Dear colleague,

A seed film that feeds plating current to a contact ring is more positive at its centre than at its rim, and for a disk plated uniformly the difference follows from charge conservation and Ohm's law. With $R$ the disk radius, $R_\mathrm{s}$ the sheet resistance, $i$ the plating current density and $I$ the total current, the result derived below is

$$
\Delta V=\frac{i R_\mathrm{s}R^2}{4}=\frac{I R_\mathrm{s}}{4\pi}.
$$

## Premises and signs

1. The seed is a flat disk of radius $R$ and uniform thickness $d$. Its metal has a uniform, isotropic resistivity $\rho$ and obeys Ohm's law, $\mathbf J=-\nabla\phi/\rho$, where $\phi$ is the potential in the metal. The sheet resistance is $R_\mathrm{s}=\rho/d$.
2. The state is steady, so $\nabla\cdot\mathbf J=0$ inside the metal.
3. The height $z$ runs from $0$ at the substrate to $d$ at the electrolyte. The substrate is insulating, so $J_z=0$ at $z=0$.
4. Plating is uniform. In cathodic deposition, conventional current passes from the electrolyte into the metal. I count $i$ as positive in that direction, so $J_z=-i$ at $z=d$, with the same $i$ at every point of the face.
5. The contact takes up current around the whole rim and nowhere else. It holds the thickness-averaged potential at one value, $\phi_R$, all round the rim.

The quantity sought is $\Delta V=\bar\phi(0)-\phi_R$, where the bar denotes an average over the thickness. It is a difference between two places in the metal, and does not include the potential step between metal and electrolyte.

## From a film to a sheet

Let $\mathbf K$ be the lateral current per unit width, that is, the lateral current density integrated over the thickness. Ohm's law gives

$$
\mathbf K=\int_0^d\mathbf J_\parallel\,dz
=-\frac{1}{\rho}\nabla_\parallel\int_0^d\phi\,dz
=-\frac{d}{\rho}\nabla_\parallel\bar\phi
=-\frac{1}{R_\mathrm{s}}\nabla_\parallel\bar\phi .
$$

Integrating $\nabla\cdot\mathbf J=0$ over the same thickness gives

$$
\nabla_\parallel\cdot\mathbf K+J_z(d)-J_z(0)=0 .
$$

The two face conditions turn this into

$$
\nabla_\parallel\cdot\mathbf K=i .
$$

The electrolyte thus acts as a uniform source of lateral current in the sheet. Inserting the expression for $\mathbf K$ leaves one equation for the averaged potential:

$$
\nabla_\parallel^2\bar\phi=-R_\mathrm{s}i,\qquad \bar\phi=\phi_R\ \text{at the rim}.
$$

No assumption about the ratio $d/R$ has entered. The averaging accounts for the vertical current through its values at the two faces.

## Why the potential depends on radius alone

Suppose two potentials satisfy this equation and the rim condition. Their difference $w$ obeys $\nabla_\parallel^2w=0$ in the disk and $w=0$ at the rim. The divergence theorem applied to $w\nabla_\parallel w$ gives

$$
\int|\nabla_\parallel w|^2\,dA=\oint w\,\frac{\partial w}{\partial n}\,d\ell-\int w\,\nabla_\parallel^2w\,dA=0 .
$$

Hence $w$ is constant, and its rim value makes that constant zero. The solution is unique.

Now rotate the solution about the centre of the disk. The disk, the source and the rim condition are unchanged, so the rotated potential is also a solution. By uniqueness it equals the original one. Therefore $\bar\phi$ depends on the distance $r$ from the centre alone, and $\mathbf K$ has a radial component $K(r)$ and no other.

## Current collected inside a circle

Draw a circle of radius $r<R$ around the centre. The current that enters the seed through the face inside this circle is $\pi r^2i$. In the steady state it must leave across the circumference, where the outward current is $2\pi rK(r)$. Therefore

$$
2\pi rK(r)=\pi r^2 i,\qquad K(r)=\frac{i r}{2}.
$$

The lateral current is zero at the centre and grows in proportion to $r$. The area that feeds the circle grows as $r^2$, while the circumference that carries the current away grows as $r$; their ratio gives the linear law.

## Integrating the potential

For a radial potential, Ohm's law for the sheet reads

$$
\frac{d\bar\phi}{dr}=-R_\mathrm{s}K(r)=-\frac{R_\mathrm{s}i r}{2}.
$$

Integration from $r$ to the rim gives

$$
\bar\phi(r)-\phi_R=\int_r^R\frac{R_\mathrm{s}i r'}{2}\,dr'
=\frac{R_\mathrm{s}i}{4}\left(R^2-r^2\right).
$$

Substitution into the sheet equation confirms it:

$$
\frac1r\frac{d}{dr}\left(r\frac{d\bar\phi}{dr}\right)
=\frac1r\frac{d}{dr}\left(-\frac{R_\mathrm{s}i r^2}{2}\right)=-R_\mathrm{s}i .
$$

Setting $r=0$ yields the centre-to-edge difference,

$$
\Delta V=\bar\phi(0)-\phi_R=\frac{iR_\mathrm{s}R^2}{4}.
$$

It is positive. Conventional current runs outward through the seed, from the higher potential at the centre to the lower potential at the contact.

The whole face carries $I=\pi R^2i$. Replacing $iR^2$ by $I/\pi$ gives the second form,

$$
\Delta V=\frac{IR_\mathrm{s}}{4\pi}.
$$

The two forms answer different scaling questions. At fixed $i$ and $R_\mathrm{s}$, doubling the radius multiplies $\Delta V$ by 4. At fixed $I$ and $R_\mathrm{s}$, changing the radius leaves $\Delta V$ unchanged.

## The same result from the paths of the current

A second route follows each portion of current from its point of entry. Let the plating current density be a bounded, non-negative function $i(r)$ for the moment, with the other premises retained. The balance inside a circle becomes

$$
K(r)=\frac1r\int_0^r i(r')\,r'\,dr' .
$$

The potential difference is $R_\mathrm{s}\int_0^RK\,dr$. The integrand of the resulting double integral is non-negative, so the order of integration may be exchanged:

$$
\Delta V=R_\mathrm{s}\int_0^R i(r')\,r'\left(\int_{r'}^R\frac{dr}{r}\right)dr'
=R_\mathrm{s}\int_0^R i(r')\,r'\ln\frac{R}{r'}\,dr' .
$$

The logarithm is the weight of current that enters at radius $r'$. Current that enters at the rim has weight zero, because it crosses none of the seed. For uniform $i$, integration by parts gives

$$
\int_0^R r'\ln\frac{R}{r'}\,dr'
=\left[\frac{r'^2}{2}\ln\frac{R}{r'}\right]_0^R+\int_0^R\frac{r'}{2}\,dr'
=\frac{R^2}{4}.
$$

The bracket vanishes at both ends, and the earlier result returns.

## What happens if the deposit favours the rim

The weighted integral also shows how $\Delta V$ responds when premise 4 is relaxed. Let $i(r)$ be continuous and non-decreasing toward the rim, and let $\bar\imath=I/(\pi R^2)$ be its area average. Then

$$
\int_0^R\left[i(r)-\bar\imath\right]r\,dr=0 .
$$

There is a radius $r_0$ between the centre and the rim such that $i\le\bar\imath$ inside it and $i\ge\bar\imath$ outside it. Multiply the zero integral by $\ln(R/r_0)$ and subtract it from the difference between the actual and the uniform case:

$$
\Delta V-\frac{\bar\imath R_\mathrm{s}R^2}{4}
=R_\mathrm{s}\int_0^R\left[i(r)-\bar\imath\right]
\left[\ln\frac{R}{r}-\ln\frac{R}{r_0}\right]r\,dr\le0 .
$$

The two brackets have opposite signs on each side of $r_0$, which proves the inequality. At the same total current, a deposit that favours the rim therefore has a centre-to-edge difference no larger than that of a uniform deposit.

The profile $i(r)=2\bar\imath r^2/R^2$ makes this concrete. Its area average is $\bar\imath$, and the weighted integral gives

$$
\Delta V=\frac{2\bar\imath R_\mathrm{s}}{R^2}\int_0^R r^3\ln\frac Rr\,dr
=\frac{2\bar\imath R_\mathrm{s}}{R^2}\,\frac{R^4}{16}
=\frac{\bar\imath R_\mathrm{s}R^2}{8},
$$

which is half the value for uniform plating.

Relaxing premise 4 in this way changes the whole potential profile, which is plotted here for the uniform deposit and for $i(r)=2\bar\imath r^2/R^2$, with $\bar\imath$, $R_\mathrm{s}$ and $R$ held fixed. The deposit that favours the rim gives a flatter profile around the centre and half the height there. At the rim both curves have the same slope, because the same total current crosses it.

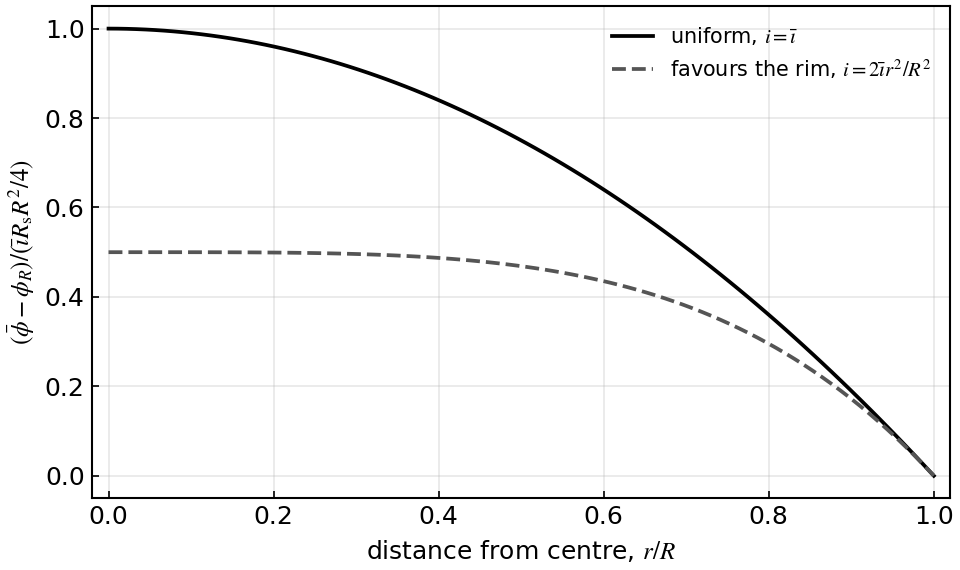

## What happens if the contact is uneven

Return to uniform plating, but let the rim potential vary continuously with the angle $\theta$. Define the average around a circle,

$$
m(r)=\frac1{2\pi}\int_0^{2\pi}\bar\phi(r,\theta)\,d\theta .
$$

The current inside the circle still has to leave across its circumference, so

$$
-\frac{2\pi r}{R_\mathrm{s}}\frac{dm}{dr}=\pi r^2i,\qquad
\frac{dm}{dr}=-\frac{R_\mathrm{s}ir}{2}.
$$

At the centre $m(0)=\bar\phi(0)$. Integration to the rim gives

$$
\bar\phi(0)-m(R)=\frac{iR_\mathrm{s}R^2}{4}.
$$

Thus the formula survives an uneven contact if the edge potential is read as the average around the rim. Unequal contact potentials can change the difference between the centre and a chosen rim point, but leave this averaged difference unchanged.

## The potential across the thickness

The averaged result can be completed to a potential at every height. For this step I restore the uniform rim and add the premise that the contact draws current evenly over the film's height. The potential is then

$$
\phi(r,z)=\phi_R+\frac{R_\mathrm{s}i}{4}\left(R^2-r^2\right)
+R_\mathrm{s}i\left(\frac{z^2}{2}-\frac{d^2}{6}\right).
$$

Each condition can be checked directly:

- The radial term contributes $-R_\mathrm{s}i$ to the Laplacian and the vertical term contributes $+R_\mathrm{s}i$, so $\nabla^2\phi=0$.
- The vertical derivative is $R_\mathrm{s}iz$. It vanishes at the substrate and equals $R_\mathrm{s}id=\rho i$ at the electrolyte, which gives $J_z=-i$ there.
- The radial derivative does not depend on $z$, so the current at the rim is even over the height.
- The average of $z^2/2$ over the thickness is $d^2/6$, so the last term averages to zero.

At any fixed height, the vertical term cancels from the difference between centre and rim. The value $\Delta V=iR_\mathrm{s}R^2/4$ therefore applies to the plated surface as well as to the average. The difference between the upper and lower faces is

$$
\phi(r,d)-\phi(r,0)=\frac{R_\mathrm{s}id^2}{2},
$$

and its ratio to $\Delta V$ is $2d^2/R^2$.

## A check through Joule heat

Write $u=\bar\phi-\phi_R$. The product rule, with $\nabla_\parallel\cdot\mathbf K=i$ and $\nabla_\parallel u=-R_\mathrm{s}\mathbf K$, gives

$$
\nabla_\parallel\cdot(u\mathbf K)=iu-R_\mathrm{s}K^2 .
$$

Integrate over the disk. The left side becomes a rim integral, which vanishes because $u=0$ there. Hence

$$
\int R_\mathrm{s}K^2\,dA=\int iu\,dA .
$$

The left side is the heat $P$ released by the lateral current, since that current is even over the height. The right side is the plating current density times the thickness-averaged potential above the rim, integrated over the face. Evaluated separately, they are

$$
\int_0^R R_\mathrm{s}\left(\frac{ir}{2}\right)^2 2\pi r\,dr=\frac{\pi R_\mathrm{s}i^2R^4}{8},
$$

$$
\int_0^R i\,\frac{R_\mathrm{s}i}{4}\left(R^2-r^2\right)2\pi r\,dr=\frac{\pi R_\mathrm{s}i^2R^4}{8}.
$$

They agree. In terms of the total current,

$$
P=\frac{I^2R_\mathrm{s}}{8\pi}=\frac{I\,\Delta V}{2}.
$$

The factor $1/2$ states that the area average of $u$ is $\Delta V/2$. The ratio $\Delta V/I=R_\mathrm{s}/(4\pi)$ therefore gives the centre-to-edge difference, while the heat corresponds to a resistance $P/I^2=R_\mathrm{s}/(8\pi)$. The two differ because the current enters throughout the face and not at the centre alone.

## What uniform plating demands of the electrolyte

Let $\phi_\mathrm{e}$ be the potential in the electrolyte next to the plated surface. Suppose that the local rate law has the form $i=f(\phi_\mathrm{e}-\phi)$, with the same strictly increasing function $f$ everywhere on the face. Equal current densities then require equal arguments, so $\phi_\mathrm{e}-\phi$ is the same at the centre and at the rim. It follows that

$$
\phi_\mathrm{e}(0)-\phi_\mathrm{e}(R)=\Delta V .
$$

Under this rate law, the electrolyte potential must follow the seed potential to keep the deposit uniform. If $\phi_\mathrm{e}$ were the same everywhere, the driving difference $\phi_\mathrm{e}-\phi$ would be larger at the rim, where $\phi$ is lower, and so would the current density.

## How the difference falls as the film grows

Let a uniform deposit of thickness $h$ have the same resistivity as the seed, and let the film be in a steady state at each instant. The conducting thickness is then $d+h$, and

$$
\Delta V(h)=\frac{\rho iR^2}{4(d+h)}=\Delta V(0)\,\frac{d}{d+h}.
$$

When the deposit is as thick as the original seed, the difference has fallen to half its initial value at the same plating current density.

## Numerical illustration: a 200 mm wafer

Take a model metal seed in place of the copper film, with an assumed resistivity of 2.5 × 10⁻⁸ Ω m. The disk has a diameter of 200 mm and is plated and contacted out to its full radius. The seed is 100 nm thick, and the plating current density is 10 mA/cm². The numbers below belong to this model at the start of deposition.

The sheet resistance is $R_\mathrm{s}=\rho/d=$ 0.250 Ω per square. The radius is 100 mm, and the total current is $I=\pi R^2i=$ 3.14 A. The centre-to-edge difference is therefore

$\Delta V=iR_\mathrm{s}R^2/4=$ 62.5 mV.

The second form, $IR_\mathrm{s}/(4\pi)$, gives 62.5 mV. The parabolic profile $\Delta V(1-r^2/R^2)$ distributes this difference over the wafer as follows.

| Distance from centre (mm) | Seed potential above the rim (mV) |
|---:|---:|
| 0 | 62.5 |
| 25 | 58.6 |
| 50 | 46.9 |
| 75 | 27.3 |
| 100 | 0 |

The inner half of the radius accounts for one quarter of the difference and the outer half for three quarters. The lateral current releases $P=I\,\Delta V/2=$ 0.0982 W in the seed. With current drawn evenly over the height of the rim, the difference between the two faces of the film is a fraction $2d^2/R^2=$ 2.00 × 10⁻¹² of $\Delta V$.